## Ballistic current of a single-subband nanotube transistor

**Problem.** A semiconducting nanotube of diameter $d$ = 1.3 nm joins a source and a drain at $T$ = 300 K, with drain bias $V_D$ = 0.5 V. The tube is a model with an assumed band velocity $v_0$ = 1.0 × 10⁶ m/s. Its coaxial gate has an assumed oxide thickness $t$ = 3 nm and an assumed relative permittivity $\varepsilon_r$ = 10. The gate drive is $V_G-V_0$ = 0.3 V, where $V_0$ is the gate voltage that would align the barrier top of an uncharged tube with the source chemical potential. Find the position of the barrier top, the drain current, and the low-bias conductance at the same gate voltage.

### Solution

**What is presupposed.** The barrier top $E_1$ is the highest value of the lowest conduction subband edge along the channel. Transmission is 1 above $E_1$ and 0 below it; holes and higher subbands are left out. The contacts absorb arriving electrons without reflection and emit with the distributions

$$f_{S,D}(E)=\frac{1}{1+e^{(E-\mu_{S,D})/k_BT}},\qquad \mu_D=\mu_S-eV_D .$$

The charge $e$ is positive, and $I>0$ means that electrons flow from source to drain.

**Where the diameter enters.** The model has two conical valleys, cut at transverse wave numbers of magnitude $2/(3d)$, $4/(3d)$, and so on. With $k$ the axial wave number, the lowest subband at the barrier top is

$$E(k)=E_1-\Delta+\sqrt{\Delta^2+(\hbar v_0k)^2},\qquad \Delta=\frac{2\hbar v_0}{3d}.$$

Here $\Delta$ = 0.338 eV, and the second subband begins at $E_1+\Delta$.

**What the factor 4 counts.** Two spins and two valleys give $4\,dk/2\pi$ states per unit length. The direction of motion is counted separately: without scattering, states with $k>0$ are filled by the source and those with $k<0$ by the drain.

**Why no velocity survives.** Each state moves at $v=\hbar^{-1}dE/dk$, so $v\,dk=dE/\hbar$ and

$$I=\frac{4e}{2\pi}\int_0^\infty v\,(f_S-f_D)\,dk=\frac{4e}{h}\int_{E_1}^\infty (f_S-f_D)\,dE .$$

A Fermi function has the antiderivative $-k_BT\ln[1+e^{(\mu-E)/k_BT}]$, which vanishes as $E\to\infty$. Hence

$$\boxed{I=\frac{4ek_BT}{h}\,\ln\frac{1+e^{(\mu_S-E_1)/k_BT}}{1+e^{(\mu_D-E_1)/k_BT}}}$$

The prefactor is a conductance times a voltage: $4e^2/h$ = 155 µS and $k_BT/e$ = 25.9 mV give $I_0=4ek_BT/h$ = 4.01 µA. Define $\eta=(\mu_S-E_1)/k_BT$ and $u=eV_D/k_BT$; the given bias makes $u$ = 19.3.

**The gate voltage is not yet $E_1$.** Electrons on the tube raise their own barrier. Treat the barrier top as a uniform stretch of tube whose bands shift rigidly and which couples electrostatically to the gate alone. Gauss's law gives the capacitance per unit length,

$$C=\frac{2\pi\varepsilon_r\varepsilon_0}{\ln(1+2t/d)},$$

which is 322 pF/m. With $n$ electrons per unit length,

$$E_1=\mu_S-e(V_G-V_0)+\frac{e^2n}{C},\qquad n=\frac{2}{\pi}\int_0^\infty(f_S+f_D)\,dk .$$

The two streams subtract in the current but add in the charge. No velocity appears in $n$, so the band shape matters here.

**Solving for the barrier.** Put $q=\hbar v_0k/\Delta$ and $b=\Delta/k_BT$, and define

$$N(\eta)=\int_0^\infty\frac{dq}{1+\exp[b(\sqrt{1+q^2}-1)-\eta]} .$$

Then $n=\frac{4}{3\pi d}[N(\eta)+N(\eta-u)]$, and the equation for $E_1$ becomes

$$\eta+\lambda\,[N(\eta)+N(\eta-u)]=g,$$

$$\lambda=\frac{4e^2}{3\pi d\,Ck_BT},\qquad g=\frac{e(V_G-V_0)}{k_BT}.$$

The pure numbers are $b$ = 13.1, $\lambda$ = 6.28 and $g$ = 11.6. The left side increases with $\eta$, so the root is unique. Numerical solution gives $\eta$ = 5.41: the barrier top lies **140 meV below $\mu_S$**, and $n$ = 0.322 nm⁻¹.

**The current.** The source term is $\ln(1+e^{\eta})$ = 5.41 and the drain term is $\ln(1+e^{\eta-u})$ = 8.87 × 10⁻⁷. Their difference times $I_0$ gives the model's current,

**$I$ = 21.7 µA.**

The mean velocity at the barrier top is $I/(en)$ = 4.19 × 10⁵ m/s. Omitting the charge term would set $\eta=g$ and give 46.5 µA, too large by a factor of 2.14.

**Checking the single subband.** At the same potential, the boxed formula with $E_1+\Delta$ in place of $E_1$ gives the current of the second subband. It is a fraction 8.8 × 10⁻⁵ of $I$.

**When the conductance is $4e^2/h$.** The logarithm vanishes at $V_D=0$ for every $E_1$, so the shift of $E_1$ with drain bias drops out at first order. Differentiation gives

$$G=\left.\frac{dI}{dV_D}\right|_{V_D=0}=\frac{4e^2}{h}\,\frac{1}{1+e^{-\eta_0}},$$

where $\eta_0$ is the root at $u=0$. Thus $G$ tends to $4e^2/h$ in the on-state limit $\eta_0\gg1$, and is half of that when $E_1=\mu_S$.

**The barrier must be found again.** At zero bias both directions are equally filled, so the extra charge lifts the barrier. Solving $\eta_0+2\lambda N(\eta_0)=g$ gives $\eta_0$ = 3.00, smaller than $\eta$. Therefore

**$G$ = 148 µS,**

or 0.953 of $4e^2/h$.

**Why $GV_D$ is not the current.** The product $GV_D$ = 73.8 µA exceeds $I$. Once $\mu_D$ lies many $k_BT$ below $E_1$, the drain terms vanish exponentially from both current and charge. Further drain bias then leaves $\eta$ fixed, and the current saturates at $I_0\ln(1+e^{\eta})$ without any scattering.

The plot below shows the gate drive needed to put the barrier top a given distance below $\mu_S$ at $T$ = 300 K, for zero bias, for $V_D$ = 0.5 V, and with the charge term omitted. The three curves merge when the barrier top lies well above $\mu_S$ and the tube is almost empty; as it fills, the charge demands extra gate voltage, twice as much at zero bias as when only the source supplies electrons. The given drive of 0.3 V therefore brings $\mu_S-E_1$ to 78 meV at zero bias and 140 meV at the given bias, against 300 meV for an uncharged tube.

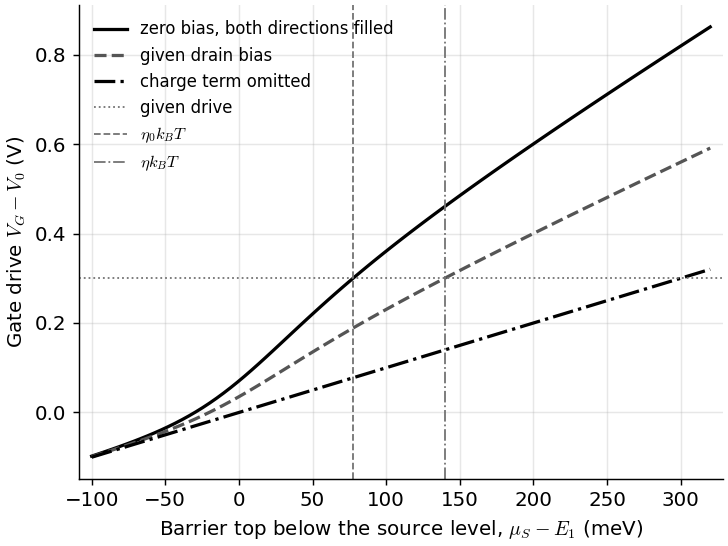

